# Polarisation-induced electron density at an oxide heterojunction

**Claim.** An undoped barrier of thickness $d$ and permittivity $\varepsilon_b$ lies on an undoped channel. The interface carries the polarisation charge $s>0$ per area. The sheet density of channel electrons is then

$$n_s=\frac{s}{e}-\frac{\varepsilon_b}{e^2d}\left(\Phi_B+E_F-\Delta_c\right).$$

The symbols are fixed in section 1. Sections 2 to 4 derive the relation, sections 5 to 7 close it with a model for $E_F(n_s)$, and section 8 evaluates it.

## 1. Conventions and premises

**Geometry.** The axis $z$ points from the free surface into the crystal.

- Barrier: $0<z<d$.
- Channel: $z>d$, taken as a half-space.
- All quantities depend on $z$ alone.

**Signs.** $e>0$, so an electron has charge $-e$. $F=-d\varphi/dz$ is the $z$ component of the electric field and $\varphi$ the potential. Within one layer the conduction band edge is $E_C=-e\varphi+\text{const}$, hence

$$\frac{dE_C}{dz}=eF. \tag{1}$$

**Energies.** The structure is in equilibrium, with one electrochemical potential $\mu$.

- Surface barrier: $\Phi_B=E_C(0^+)-\mu$.
- Conduction offset: $\Delta_c=E_C(d^-)-E_C(d^+)$, positive when the barrier edge is the higher one.
- Fermi energy: $E_F=\mu-E_C(d^+)$, measured from the channel edge *at the interface*.

All three are energies. Permittivities $\varepsilon_b,\varepsilon_c$ are absolute, i.e. relative permittivity times $\varepsilon_0$.

**Charges.**

- The barrier contains no space charge: no ionised dopants, no mobile carriers.
- The channel contains electrons and no other space charge.
- The interface carries no free sheet charge besides these electrons.
- The field vanishes deep in the channel.

## 2. The interface charge and its sign

Each layer responds linearly to the field:

$$P=P_0+(\varepsilon-\varepsilon_0)F .$$

$P_0$ is the $z$ component of the polarisation at zero field. It contains the spontaneous part and the piezoelectric part at the given strain. The displacement becomes

$$D=\varepsilon_0F+P=\varepsilon F+P_0. \tag{2}$$

Without free sheet charge at $z=d$, Gauss's law makes $D$ continuous there:

$$\varepsilon_cF(d^+)+P_{0c}=\varepsilon_bF(d^-)+P_{0b}.$$

Define $s=P_{0b}-P_{0c}$. Then

$$\varepsilon_cF(d^+)-\varepsilon_bF(d^-)=s. \tag{3}$$

The field-dependent part of $P$ sits in the permittivities, so it must not be counted again in $s$.

**Polarity.** Turning both crystals over reverses $P_{0b}$ and $P_{0c}$, hence also $s$. Suitable polarity means the orientation with $P_{0b}>P_{0c}$ along the inward axis.

## 3. Field in the barrier

The barrier has no space charge and a uniform $P_0$, so its field $F_b$ is uniform. Its two end points are fixed by the alignment:

$$E_C(0^+)=\mu+\Phi_B,$$

$$E_C(d^-)=E_C(d^+)+\Delta_c=\mu-E_F+\Delta_c.$$

Integrating (1) across the barrier gives

$$eF_bd=E_C(d^-)-E_C(0^+)=-(\Phi_B+E_F-\Delta_c). \tag{4}$$

If the bracket is positive, the band edge falls from the surface to the interface and the field points towards the surface.

## 4. Gauss's law in the channel

Let $N(z)$ be the electron density per volume. In the channel

$$\varepsilon_c\frac{dF}{dz}=-eN .$$

Integrate from $d^+$ to the field-free depth:

$$0-\varepsilon_cF(d^+)=-e\int_d^\infty N\,dz=-en_s
\quad\Rightarrow\quad
\varepsilon_cF(d^+)=en_s. \tag{5}$$

Insert (5) into (3):

$$en_s=s+\varepsilon_bF_b. \tag{6}$$

Insert (4) into (6) and divide by $e$:

$$\boxed{\,n_s=\frac{s}{e}-\frac{\varepsilon_b}{e^2d}\left(\Phi_B+E_F-\Delta_c\right)\,} \tag{7}$$

The channel permittivity has dropped out. It returns through $E_F(n_s)$ in section 6.

**Neutrality.** Let the space outside the surface be field-free. Gauss's law at $z=0$ gives the free surface charge $\sigma_f=\varepsilon_bF_b+P_{0b}$. As in $s$, the field-dependent part of $P$ stays in the permittivity. Adding the zero-field bound charge $-P_{0b}$ to $\sigma_f$ therefore defines the surface charge

$$\sigma_0=\varepsilon_bF_b=en_s-s .$$

So $\sigma_0+s-en_s=0$. The electrons balance $s$ and $\sigma_0$ together, not $s$ alone.

## 5. Threshold thickness

Further premises from here on:

- temperature zero;
- $s>0$ and $\Phi_B>\Delta_c$;
- $\Phi_B$ is pinned: it does not change with $d$ or $n_s$.

The channel edge rises away from the interface, because $F\ge0$ there by (5). Its minimum is therefore $E_C(d^+)$, and occupied channel states require $E_F>0$. Define

$$d_c=\frac{\varepsilon_b(\Phi_B-\Delta_c)}{es}. \tag{8}$$

Equation (7) becomes

$$n_s=\frac{s}{e}\left(1-\frac{d_c}{d}\right)-\frac{\varepsilon_bE_F}{e^2d}. \tag{9}$$

For $d\le d_c$ and $E_F>0$ the right side is negative, so there is no solution with electrons. The empty channel is consistent instead. With $n_s=0$, (6) gives $F_b=-s/\varepsilon_b$, and

$$E_C(d^+)-\mu=\Phi_B+eF_bd-\Delta_c=\frac{es}{\varepsilon_b}(d_c-d)\ge0 .$$

The channel edge reaches $\mu$ at $d=d_c$.

## 6. Fermi energy of the channel

Equation (7) holds one relation between two unknowns, $n_s$ and $E_F$. A channel model supplies the second. Take the Thomas–Fermi model: one isotropic parabolic band of mass $m$, spin degeneracy 2, and a density fixed by the local band edge.

**Local density.** Let $x=z-d$ and $V(x)=E_C(z)-E_C(d^+)$, so $V(0)=0$. States are filled up to the local wave number $k$ with $\hbar^2k^2/2m=E_F-V$. Counting them gives

$$N=\frac{k^3}{3\pi^2}=A\,(E_F-V)^{3/2},\qquad A=\frac{(2m)^{3/2}}{3\pi^2\hbar^3}. \tag{10}$$

**Poisson's equation.** From (1) and Gauss's law,

$$V''=-\frac{e^2}{\varepsilon_c}A\,(E_F-V)^{3/2}. \tag{11}$$

**First integral.** Multiply by $V'$. Both sides are total derivatives:

$$\frac{d}{dx}\frac{V'^2}{2}=\frac{e^2}{\varepsilon_c}\,\frac{d}{dx}\left[\frac25A\,(E_F-V)^{5/2}\right].$$

Deep in the channel $V'\to0$ and $N\to0$, so $V\to E_F$ and the constant of integration is zero:

$$V'^2=\frac{4e^2A}{5\varepsilon_c}(E_F-V)^{5/2}. \tag{12}$$

**Sheet density.** By (5), $V'(0)=eF(d^+)=e^2n_s/\varepsilon_c$. Equation (12) at $x=0$ gives

$$n_s^2=\frac{4\varepsilon_cA}{5e^2}E_F^{5/2}.$$

Write $E_F=\hbar^2k_F^2/2m$, where $k_F$ is the local wave number at the interface. With $AE_F^{3/2}=k_F^3/3\pi^2$,

$$n_s^2=\frac{2\varepsilon_c\hbar^2k_F^5}{15\pi^2me^2}
\quad\Rightarrow\quad
k_F=\left(\frac{15\pi^2me^2n_s^2}{2\varepsilon_c\hbar^2}\right)^{1/5}. \tag{13}$$

Hence $E_F\propto k_F^2\propto n_s^{4/5}$.

**Profile.** Let $w=E_F-V$. Since $V'\ge0$, (12) reads $w'=-Kw^{5/4}$ with $K^2=4e^2A/5\varepsilon_c$. Separation gives

$$\frac{d}{dx}w^{-1/4}=\frac K4
\quad\Rightarrow\quad
w=E_F\left(1+\frac x\ell\right)^{-4},\qquad \ell=\frac{4}{KE_F^{1/4}}.$$

By (10),

$$N=N(0)\left(1+\frac x\ell\right)^{-6},\qquad N(0)=\frac{k_F^3}{3\pi^2}. \tag{14}$$

Integration yields $n_s=N(0)\ell/5$, so

$$\ell=\frac{15\pi^2n_s}{k_F^3}. \tag{15}$$

The slope at the interface is $V'(0)=4E_F/\ell$. Comparison with $e^2n_s/\varepsilon_c$ gives the second form

$$\ell=\frac{4\varepsilon_cE_F}{e^2n_s}. \tag{16}$$

The density lying deeper than $x$ is $n_s(1+x/\ell)^{-5}$. Half the electrons therefore lie within

$$x_{1/2}=\left(2^{1/5}-1\right)\ell. \tag{17}$$

## 7. One solution, and how it varies

**Existence and uniqueness.** Collect (7) and (13) in the function

$$G(n)=n+\frac{\varepsilon_b}{e^2d}\left[\Phi_B-\Delta_c+E_F(n)\right]-\frac se .$$

- $E_F(n)$ increases with $n$, so $G$ increases strictly.
- $G(0)=-(s/e)(1-d_c/d)$, which is negative for $d>d_c$.
- $G(s/e)>0$, because the bracket is positive.

So for $d>d_c$ there is one root, and it obeys $0<n_s<s/e$.

**Thickness.** Differentiate $G(n_s,d)=0$ with respect to $d$. From $E_F\propto n^{4/5}$ follows $dE_F/dn=4E_F/5n$, and (7) replaces the bracket by $s/e-n_s$:

$$\frac{dn_s}{dd}\left(1+\frac{4\varepsilon_bE_F}{5e^2d\,n_s}\right)=\frac{1}{d}\left(\frac se-n_s\right).$$

Use (16) for $E_F/n_s$:

$$\frac{dn_s}{dd}=\frac{s/e-n_s}{d+\varepsilon_b\ell/5\varepsilon_c}>0. \tag{18}$$

A thicker barrier gives a higher density. Because $E_F(n_s)<E_F(s/e)$ stays bounded, the second term of (7) tends to zero as $1/d$, and $n_s\to s/e$ for $d\to\infty$.

**Interface charge.** Differentiating $G=0$ with respect to $s$ at fixed $d$ gives

$$\frac{d(en_s)}{ds}=\frac{1}{1+C_b/C_c},\qquad C_b=\frac{\varepsilon_b}{d},\qquad C_c=e^2\frac{dn_s}{dE_F}=\frac{5\varepsilon_c}{\ell}. \tag{19}$$

A small added interface charge is thus shared, to first order, between channel and surface in the ratio of the two capacitances per area, $C_c$ to $C_b$.

**Bracket without a channel model.** In (7), $n_s$ falls linearly with $E_F$. Any channel model with $0<E_F<\Delta_c$ therefore gives

$$\frac se-\frac{\varepsilon_b\Phi_B}{e^2d}<n_s<\frac se-\frac{\varepsilon_b(\Phi_B-\Delta_c)}{e^2d}. \tag{20}$$

## 8. Numerical illustration

**System.** A model junction of the type ε-(Al,Ga)₂O₃ on ε-Ga₂O₃, with polar axes taken along $z$ and the polarity $s>0$. The barrier thickness is given. All other parameters are assumed, so the results belong to the model and are not measured properties of these phases.

| Quantity | Value | Status |
|---|---|---|
| barrier thickness $d$ | 20 nm | given |
| interface charge $s$ | 0.015 C/m² | assumed |
| relative permittivity, barrier | 10 | assumed |
| relative permittivity, channel | 11 | assumed |
| surface barrier $\Phi_B$ | 1.4 eV | assumed |
| conduction offset $\Delta_c$ | 0.6 eV | assumed |
| channel mass $m/m_e$ | 0.25 | assumed |

**Step 1: threshold.** Equation (8) gives $d_c=$ 4.72 nm. The barrier is thicker than this, so the channel holds electrons.

**Step 2: interface charge as a density.** $s/e=$ 9.36 × 10¹² cm⁻².

**Step 3: bracket.** Equation (20) confines $n_s$ to the range from 5.49 × 10¹² to 7.15 × 10¹² cm⁻² for every $E_F$ between zero and $\Delta_c$.

**Step 4: self-consistent root.** Solving (7) together with (13) gives

- $k_F=$ 1.12 nm⁻¹;
- $E_F=$ 0.191 eV;
- $\varepsilon_b(\Phi_B+E_F-\Delta_c)/(e^2d)=$ 2.74 × 10¹² cm⁻².

Subtracting the last number from $s/e$ leaves

**$n_s=$ 6.62 × 10¹² cm⁻².**

**Step 5: is the barrier empty?** Its band edge runs linearly from $\Phi_B$ above $\mu$ at the surface to $\Delta_c-E_F=$ 0.409 eV above $\mu$ at the interface. Both ends lie above $\mu$, hence so does the whole edge. At temperature zero the barrier holds no electrons, as section 1 requires.

**Step 6: what rests on the channel model?** Equations (15) and (17) give $x_{1/2}=$ 1.04 nm, so $k_Fx_{1/2}=$ 1.16. The product is below 2, so more than half the electrons lie within $2/k_F$ of the interface. The local relation (10) is not derived from slow variation here; it stands as a premise of the model. The bracket of step 3 does not use it.

**Step 7: field and slope.** Equation (6) gives a barrier field of magnitude 0.495 MV/cm, directed towards the surface. By (18), the density rises by 1.29 × 10¹¹ cm⁻² per nanometre of added barrier, to first order in the added thickness.

The plot below shows $n_s$ against the barrier thickness $d$, together with the two bounds of (20), cut off at zero; all other parameters keep their values from the table. The channel is empty up to $d_c=$ 4.72 nm. Beyond it the self-consistent density runs between the bounds and flattens towards $s/e$ as the barrier thickens.

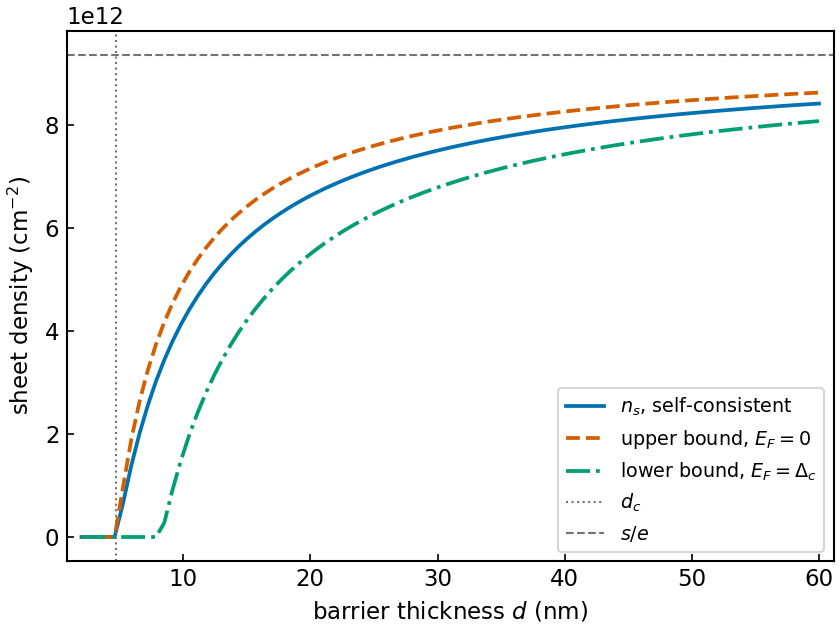

